Boron enhancement in irradiated germanium with vacancies pinned at equilibrium

STATEMENT

Irradiation creates free Frenkel pairs in germanium at the rate G per unit volume. Interstitials and vacancies recombine with the rate constant k, vacancies are held at their equilibrium concentration C_V*, and interstitials are lost by recombination with vacancies alone. In the steady state, boron that diffuses through mobile boron–interstitial pairs then has the diffusivity

D_B / D_B* = 1 + η, with η = G / (k C_V* C_I*).

Here D_B* is the boron diffusivity at the same temperature without irradiation, and C_I* is the equilibrium interstitial concentration. The excess interstitial concentration is

C_I − C_I* = G / (k C_V*).

At fixed G and k, a larger C_V* therefore means fewer excess interstitials.

SYMBOLS AND PREMISES

An asterisk marks thermal equilibrium; it is not a multiplication sign. C_I and C_V are the concentrations of free interstitials and vacancies, each summed over its charge states. G counts the pairs whose two partners separate and join these free populations. The unit of G is concentration per time, that of k is volume per time, and η is a pure number.

(a) Temperature and Fermi level are uniform and are the same with and without irradiation. The constants k, C_I* and C_V*, the pairing constant K and the pair diffusivity D_p therefore keep their values when the irradiation is switched on.

(b) G is uniform over the region considered and constant from time t = 0.

(c) Interstitials and vacancies react by pair creation, by mutual recombination and at sinks. Clustering is left out.

(d) Sinks hold the vacancies at C_V = C_V*. The loss of interstitials to sinks is set to zero.

(e) Boron moves as a pair of one boron atom and one interstitial. Substitutional boron is immobile, and pairing is in local equilibrium.

(f) Boron is a tracer. Its pairs store and carry interstitials in proportion to the boron concentration, and these contributions to the interstitial balance vanish in the tracer limit.

(g) The paired fraction of boron is small, K C_I ≪ 1. Step 4 derives the error that this premise introduces.

PROOF

Step 1. The net recombination rate.

By the law of mass action, recombination removes k C_I C_V pairs per unit volume and time. Without irradiation and in equilibrium, this loss is k C_I* C_V*. Detailed balance requires thermal pair creation to proceed at the same rate,

g_th = k C_I* C_V*.

By premise (a) this thermal rate persists under irradiation. The net recombination rate is thus

R = k (C_I C_V − C_I* C_V*).

It vanishes in equilibrium, as it must.

Step 2. The interstitial balance.

In a uniform region the diffusion term vanishes. With no loss of interstitials to sinks,

dC_I/dt = G − k (C_I C_V − C_I* C_V*).

Setting C_V = C_V* makes the balance linear in C_I:

dC_I/dt = G − k C_V* (C_I − C_I*).

In the steady state the left side is zero. Division by k C_V* gives

C_I − C_I* = G / (k C_V*),

and a further division by C_I* gives

C_I / C_I* = 1 + G / (k C_V* C_I*) = 1 + η.

Step 3. Pinning agrees with the vacancy balance.

Each Frenkel pair also supplies a vacancy, so it has to be shown that the vacancies can remain at C_V*. Let vacancy sinks act at the rate s_V (C_V − C_V*), with s_V > 0. The two balances are

dC_I/dt = G − R,
dC_V/dt = G − R − s_V (C_V − C_V*).

In the steady state both left sides vanish. Subtracting the second equation from the first leaves s_V (C_V − C_V*) = 0, hence C_V = C_V*. The steady state is therefore pinned for every positive s_V, and Step 2 then fixes C_I uniquely. Creation and recombination cancel, and the net flow of vacancies to the sinks is zero.

This state is also stable against small disturbances. Write a = k C_V* and b = k C_I, with C_I at its steady value. For small deviations u of C_I and v of C_V, the linearised balances are

du/dt = −a u − b v,
dv/dt = −a u − (b + s_V) v.

The coefficient matrix has the trace −(a + b + s_V), which is negative, and the determinant

a (b + s_V) − a b = a s_V,

which is positive. Its two eigenvalues are −λ, with

λ = { a + b + s_V ± √[(a + b + s_V)² − 4 a s_V] } / 2.

The radicand equals (s_V + b − a)² + 4ab and is positive, so both λ are real. Their sum and product are positive, so both λ are positive and every small deviation decays. For s_V → ∞ the smaller λ tends to a = k C_V*. This is the decay rate of the interstitial balance with pinned vacancies in Step 2.

The same steady state solves the balances with diffusion terms in a layer whose surfaces hold C_V = C_V* and let no interstitials through. Both concentrations are uniform, so their second derivatives and the interstitial flux vanish, and the surface condition on the vacancies is met.

Step 4. From interstitials to boron.

Let C_s be the concentration of substitutional boron and C_p that of mobile pairs. Local equilibrium of the pairing reaction gives

C_p = K C_I C_s.

The total boron concentration is C_T = C_s + C_p = C_s (1 + K C_I), so that

C_p = C_T K C_I / (1 + K C_I).

With a uniform Fermi level there is no drift term, and the boron flux is J = −D_p ∂C_p/∂x. Since C_I does not depend on position, the fraction in front of ∂C_T/∂x can be taken outside the derivative:

J = −D_B ∂C_T/∂x, with D_B = D_p K C_I / (1 + K C_I).

The same formula with C_I* in place of C_I gives D_B*. The ratio is

D_B / D_B* = (C_I / C_I*) (1 + K C_I*) / (1 + K C_I).

The last two factors together differ from 1 by

1 − (1 + K C_I*) / (1 + K C_I) = K (C_I − C_I*) / (1 + K C_I).

This difference is positive under irradiation and smaller than K C_I. Premise (g) removes it, and

D_B / D_B* = C_I / C_I*.

Inserting the result of Step 2 gives D_B / D_B* = 1 + G / (k C_V* C_I*), which completes the proof.

CONSEQUENCES

1. Approach to the steady state.

Let the irradiation start at t = 0 with C_I = C_I*, and let the sinks hold C_V = C_V* from then on. The linear balance of Step 2 has the solution

C_I(t) / C_I* = 1 + η (1 − exp(−t/τ)), with τ = 1 / (k C_V*).

At t = 0 the right side is 1, and for t → ∞ it tends to 1 + η. A larger C_V* lowers the final excess and shortens the time in which it is reached.

2. Broadening of a boron marker.

Consider a marker in a region that extends, for this calculation, to infinity on both sides. Let σ² be the mean square displacement of boron from the fixed centre of the marker. With D_B independent of position, the diffusion equation is ∂C_T/∂t = D_B ∂²C_T/∂x². Multiply it by x² and integrate over x. Two integrations by parts, with vanishing boundary terms, give

d/dt ∫ x² C_T dx = 2 D_B ∫ C_T dx.

The last integral is the conserved boron dose. Division by it yields dσ²/dt = 2 D_B. With local pairing equilibrium and K C_I ≪ 1 at all times, D_B(t) = D_B* C_I(t)/C_I*. Integration from 0 to t then gives

σ²(t) − σ²(0) = 2 D_B* { t + η [t − τ (1 − exp(−t/τ))] }.

The term with τ is the broadening that is missing because the interstitials need time to build up.

3. Residual interstitial sinks.

If interstitials are also lost at the rate s_I (C_I − C_I*) while the vacancies stay pinned, the steady balance reads

G = (k C_V* + s_I) (C_I − C_I*).

The enhancement becomes

D_B / D_B* = 1 + η / [1 + s_I / (k C_V*)].

The condition behind the main result is therefore s_I ≪ k C_V*. At fixed s_I and k, a larger C_V* makes this condition easier to meet. The vacancy sinks now have to remove the net supply s_I (C_I − C_I*), so in this case pinning is a separate premise.

4. The same irradiation without any sinks.

Let neither defect have sinks, and let both start from equilibrium. They are created and destroyed in pairs, so both exceed equilibrium by the same amount δ. The steady balance is

k [(C_I* + δ)(C_V* + δ) − C_I* C_V*] = G,

or δ² + (C_I* + C_V*) δ = G/k. Its positive root is

δ = { −(C_I* + C_V*) + √[(C_I* + C_V*)² + 4G/k] } / 2.

Let δ_p = G/(k C_V*) be the excess with pinned vacancies. Dividing the quadratic equation by C_V* δ gives

δ_p / δ = 1 + (C_I* + δ) / C_V*.

The right side exceeds 1, so pinning raises the interstitial excess: it prevents the build-up of vacancies that would otherwise speed up recombination. Since δ < δ_p, the ratio lies below 1 + (C_I* + δ_p)/C_V*. At fixed G, k and C_I* this bound tends to 1 as C_V* → ∞. The two cases then coincide.

NUMERICAL ILLUSTRATION

The model system is a germanium layer with a thin boron marker. It is irradiated at 600 °C for 3600 s with G = 3 × 10¹³ cm⁻³ s⁻¹. The following parameters are assumed for this temperature:

C_V* = 10¹² cm⁻³
C_I* = 10⁸ cm⁻³
k = 10⁻¹¹ cm³ s⁻¹
K = 10⁻¹⁸ cm³
D_B* = 10⁻²¹ cm² s⁻¹

All results below belong to this model.

Vacancy concentration. The same layer at 500 °C serves as the reference. An assumed vacancy formation enthalpy of H_V = 2.5 eV and a temperature-independent prefactor give

C_V*(T₁) = C_V*(T₂) exp[−(H_V/k_B)(1/T₁ − 1/T₂)],

where k_B is the Boltzmann constant, T₁ the absolute reference temperature and T₂ the absolute irradiation temperature. The zero of the Celsius scale lies at 273.15 K. The result is C_V*(T₁) = 1.36 × 10¹⁰ cm⁻³. At the irradiation temperature C_V* is larger by the factor 73.5.

Interstitial excess. At 600 °C,

C_I − C_I* = G/(k C_V*) = 3.00 × 10¹² cm⁻³.

With the same G, and with k assumed to be the same at both temperatures, the excess at 500 °C would be 2.21 × 10¹⁴ cm⁻³. The larger C_V* lowers the excess by the factor by which C_V* itself has grown.

Boron enhancement. At 600 °C,

η = G/(k C_V* C_I*) = 30000,
D_B/D_B* = 1 + η = 30001,
D_B = 3.00 × 10⁻¹⁷ cm² s⁻¹.

The bound of Step 4 is K C_I = 3.00 × 10⁻⁶, so the dilute-pair premise changes the ratio by less than this fraction.

Time and broadening. The build-up time is τ = 1/(k C_V*) = 0.100 s, which is shorter than one thousandth of the irradiation time. The formula of Consequence 2 gives

√[σ²(t) − σ²(0)] = 4.65 nm.

Without irradiation the same time at the same temperature gives √(2 D_B* t) = 0.0268 nm.

Effect of pinning. Without sinks for either defect, the excess at 600 °C would be δ = 1.30 × 10¹² cm⁻³ and the boron enhancement 1 + δ/C_I* = 1.30 × 10⁴. Pinning raises the interstitial excess by the factor δ_p/δ = 2.30. In this model, vacancies held at equilibrium thus give D_B/D_B* = 30001 at 600 °C.

The boron enhancements with pinned vacancies and without any sinks merge at large C_V*. They are plotted against C_V* at fixed G = 3 × 10¹³ cm⁻³ s⁻¹, k = 10⁻¹¹ cm³ s⁻¹ and C_I* = 10⁸ cm⁻³, and the vertical line marks the C_V* assumed for the model. Towards small C_V* the enhancement with pinned vacancies keeps rising, while the one without sinks levels off.

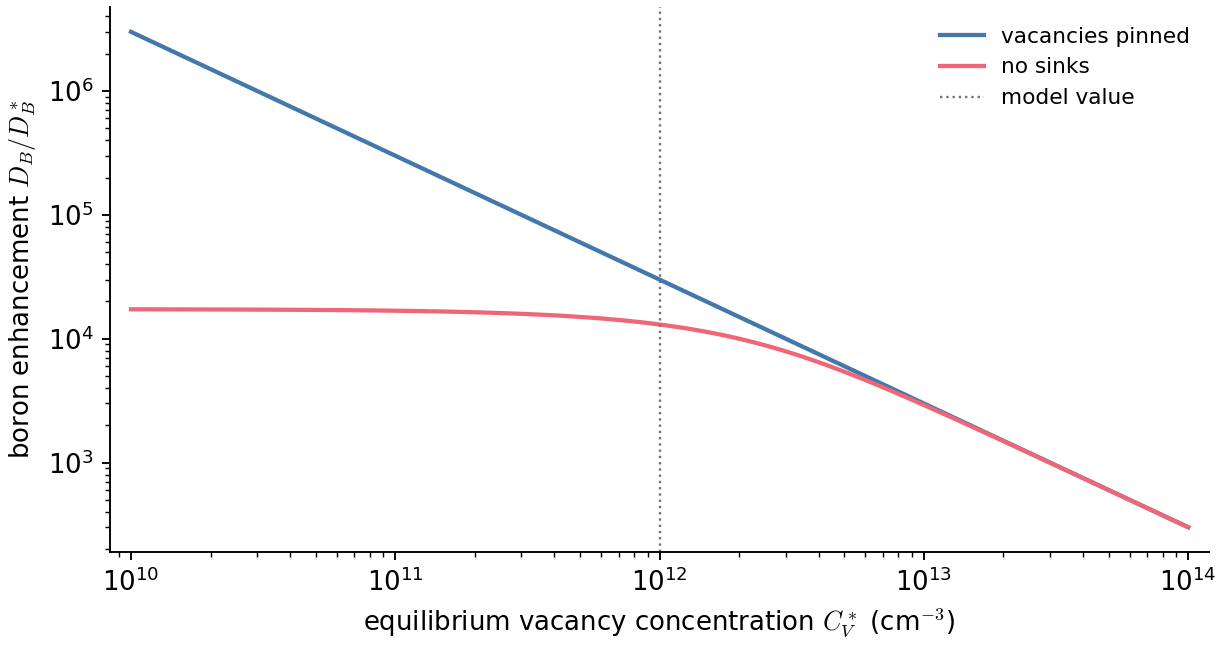

